Two-sided bound on the sheet density of a pinned-surface AlGaN/GaN electron gas

WHAT I WANT TO SHOW

I take a barrier of thickness d on a GaN channel. The interface carries a fixed positive polarisation charge σ per area, and the channel holds n electrons per area. Conventions: q > 0 is the elementary charge, ε is one permittivity for both layers, Φ is the height of the barrier conduction edge above the Fermi level at the surface, and ΔE is the drop of the conduction edge from barrier to channel. E_F(n) is the Fermi level measured from the channel conduction edge at the interface. I write

c = ε/(q²d),  n₀ = σ/q − c(Φ − ΔE).

So n₀ is the density that the pinned-surface formula gives when E_F is set to zero. I assume n₀ > 0. For one occupied subband I use

E_F(n) = A n^(2/3) + n/D, with A > 0 and D > 0.  (1)

Claim: the density n* that is consistent with its own Fermi level satisfies

n₁ < n* < n₀,  n₁ = n₀ − c E_F(n₀)/[1 + c E_F′(n₀)].  (2)

If n₁ is not positive, the lower limit that carries information is n* > 0.

WHERE THE FERMI-LEVEL LAW COMES FROM

Beyond the gas I take zero field and no further charge. Gauss's law then gives a field qn/ε on the channel side of the interface, so the conduction edge rises into the channel with slope s = q²n/ε. I keep this slope constant through the well and put a hard wall at the interface. With x the distance into the channel and m the electron mass in the channel,

−(ħ²/2m)ψ″ + s x ψ = Eψ,  ψ(0) = 0.

The length ℓ = (ħ²/2ms)^(1/3) turns this into Airy's equation. The decaying solution is Ai(x/ℓ − E/(sℓ)), and the wall requires Ai(−E/(sℓ)) = 0. If −α is the zero of Ai nearest the origin, α = 2.3381, the lowest level is

E₀ = α s ℓ = α(ħ²s²/2m)^(1/3) = A n^(2/3),
A = α(ħ²/2m)^(1/3)(q²/ε)^(2/3).

In the plane I take one parabolic valley with two spin states at zero temperature. A filled disc of radius k holds n = k²/(2π), and its edge lies ħ²k²/(2m) above E₀. Hence E_F − E₀ = n/D with D = m/(πħ²). That is (1).

THE MODEL STACK

My stack is a model AlₓGa₁₋ₓN barrier with x = 0.15 and d = 20 nm on GaN. The composition enters through parameters that I assume:

relative permittivity 9.5
channel mass 0.2 free-electron masses
σ/q = 6 × 10¹² cm⁻²
Φ = 1 eV
ΔE = 0.25 eV

All numbers below belong to this model. They give

c = 2.63 × 10¹² eV⁻¹ cm⁻²
n₀ = 4.0312 × 10¹² cm⁻²
E₀(n₀) = 0.243 eV
E_F(n₀) = 0.291 eV

ROUTE 1: BAND DIAGRAM AND A FALLING SLOPE

Step 1, the balance. Let z run from the surface (z = 0) to the interface (z = d). The charge at and beyond the interface is σ − qn per area, and the field vanishes deep in the channel. Gauss's law therefore gives the barrier field

E_z = −(σ − qn)/ε.

The conduction edge of an electron has slope qE_z. From the surface to the barrier side of the interface it changes by −qd(σ − qn)/ε. Crossing into the channel lowers it by ΔE. In equilibrium one Fermi level runs through the stack, so, measured from that level, the channel edge lies at

Φ − qd(σ − qn)/ε − ΔE = −E_F(n).

I multiply by c = ε/(q²d) and collect terms:

n = σ/q − c[Φ − ΔE + E_F(n)] = n₀ − c E_F(n).

The density I want is thus a zero of

G(n) = n − n₀ + c E_F(n).  (3)

Step 2, one root and the upper bound. From (1),

E_F′(n) = (2/3)A n^(−1/3) + 1/D > 0,
E_F″(n) = −(2/9)A n^(−4/3) < 0  for n > 0.

So G is continuous and strictly increasing on n ≥ 0. At the ends G(0) = −n₀ < 0 and G(n₀) = c E_F(n₀) > 0. There is one root n*, and 0 < n* < n₀.

Step 3, the lower bound. Since G(n*) = 0,

c E_F(n₀) = G(n₀) − G(n*) = ∫ G′(t) dt, taken from n* to n₀.

The slope G′ = 1 + cE_F′ falls as t grows, because E_F″ < 0. Over the interval it is therefore larger than its value at the upper end, except at that end itself. This gives

c E_F(n₀) > (n₀ − n*)[1 + c E_F′(n₀)].

The bracket is positive, so I divide by it:

n₀ − n* < c E_F(n₀)/[1 + c E_F′(n₀)].

This is n* > n₁, and (2) is proved. The argument never evaluates G at n₁, so it holds for either sign of n₁.

Step 4, the meaning of n₁. The tangent to G at n₀ is G(n₀) + G′(n₀)(n − n₀). It vanishes at n₀ − G(n₀)/G′(n₀) = n₁. The lower bound is one Newton step from n₀.

For the model stack I get

n₁ = 3.3587 × 10¹² cm⁻²
n* = 3.3605 × 10¹² cm⁻² (numerical root of (3))
n₀ = 4.0312 × 10¹² cm⁻²

At n* the second level of the triangular well lies 0.161 eV above the lowest one, while the filling n*/D is 0.0402 eV. The second subband is empty in the model, in agreement with (1).

ROUTE 2: ENERGY MINIMUM AND A FACTORED CUBIC

Step 1, the balance from energy. Now I draw no band diagram. I move n electrons per area from surface states at the pinned Fermi level into the channel and count the energy per area. The stack is neutral as a whole, with no field outside it.

Lifting the electrons to the barrier edge and dropping them into the channel edge costs n(Φ − ΔE). The field energy in the barrier is d(σ − qn)²/(2ε). Filling the well, counted from its edge at the interface, takes the reversible work

U(n) = ∫ E_F(t) dt from 0 to n = (3/5)A n^(5/3) + n²/(2D).

This work includes the field energy inside the well. The sum is

W(n) = n(Φ − ΔE) + d(σ − qn)²/(2ε) + U(n).

Its derivative is

W′(n) = Φ − ΔE − qd(σ − qn)/ε + E_F(n) = (n − n₀)/c + E_F(n).

Step 2, one minimum and the upper bound. W′(0) = −n₀/c is negative, so the minimum is not at n = 0. For n ≥ n₀ both terms of W′ are non-negative and the second is positive, so W rises there. The minimum lies strictly between 0 and n₀. Since W″ = 1/c + E_F′ > 0 for n > 0, it is the one stationary point. I call it n*.

Step 3, a cubic. I set

r = (n*/n₀)^(1/3),  a = cA n₀^(−1/3),  b = c/D.

Then 0 < r < 1, and W′(n*) = 0 divided by n₀/c reads

(1 + b)r³ + a r² = 1.  (4)

The term in r² keeps me from reading off r³, which is the density ratio itself. I look for numbers u and v such that u r³ + v − r² has a double zero at r = 1. The value there requires u + v = 1, and the derivative requires 3u = 2. So u = 2/3, v = 1/3, and expansion confirms

r² = (2r³ + 1)/3 − (1 − r)²(1 + 2r)/3.

Step 4, the lower bound with its remainder. I put this into (4) and solve for r³:

r³ = [1 − a/3 + (a/3)(1 − r)²(1 + 2r)]/(1 + 2a/3 + b).  (5)

The last term in the numerator is positive because 0 < r < 1. Dropping it gives

n*/n₀ > (1 − a/3)/(1 + 2a/3 + b).

To compare with (2), I note that cE_F(n₀)/n₀ = a + b and cE_F′(n₀) = 2a/3 + b. Hence

n₁/n₀ = 1 − (a + b)/(1 + 2a/3 + b) = (1 − a/3)/(1 + 2a/3 + b).

The two lower bounds are the same, and (2) is proved again. The lower value is positive when a < 3, that is, when cA < 3n₀^(1/3). In the model a = 0.158 and b = 0.0314, so the condition is met.

Step 5, what the remainder adds. Equation (5) gives the distance from the lower bound to the solution as an equality:

n* − n₁ = n₀ a(1 − r)²(1 + 2r)/[3(1 + 2a/3 + b)].  (6)

The function (1 − r)²(1 + 2r) has derivative −6r(1 − r), so it falls between 0 and 1. If n₁ > 0, I may replace r by the smaller number r₁ = (n₁/n₀)^(1/3). The right side of (6) then becomes an upper limit for n* − n₁ that needs no root of the cubic. For the model stack

n* − n₁ = 1.867 × 10⁹ cm⁻²
limit from r₁ = 1.878 × 10⁹ cm⁻²
n₀ − n₁ = 6.726 × 10¹¹ cm⁻²

The solution therefore sits much closer to the Newton value than to n₀ in this model.

The lower bound lies close to the solution at small a and separates from it as a grows, crossing zero at a = 3 while n*/n₀ stays positive. The curves show n*/n₀ from (4) and n₁/n₀ against a, with b held at its model value 0.0314. The vertical line marks the model stack at a = 0.158.

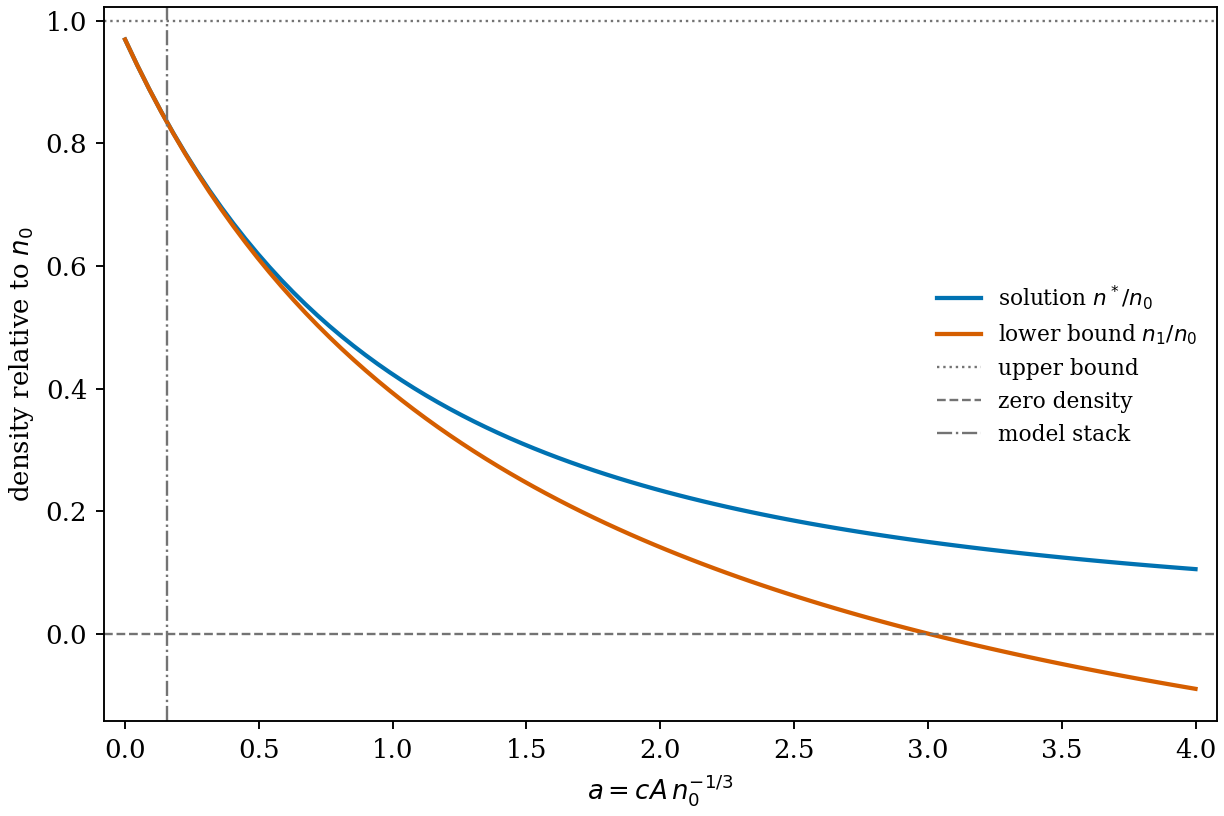

WHAT EACH ROUTE ASSUMES

Both routes take a pinned surface level, a barrier free of space charge, one permittivity, a fixed polarisation charge, equilibrium, and zero field beyond the gas. Both need n₀ > 0. The law (1) adds a hard-wall triangular well of slope q²n/ε and one parabolic subband at zero temperature.

Route 1 reaches the balance through Gauss's law and a common Fermi level. Its bound uses four properties of E_F: it is continuous with E_F(0) = 0, it increases, it is differentiable for n > 0, and its slope falls strictly. The power 2/3 serves to establish these properties. Any other E_F(n) that has them obeys (2) by the same steps.

Route 2 reaches the balance through an energy minimum. It assumes that the transfer of electrons is reversible, that the stack is neutral with no field outside, and that U′ = E_F. Its algebra uses the power 2/3 and the linear term n/D explicitly, since these make (4) a cubic. In return it gives the remainder (6), which the slope argument of Route 1 leaves as an inequality.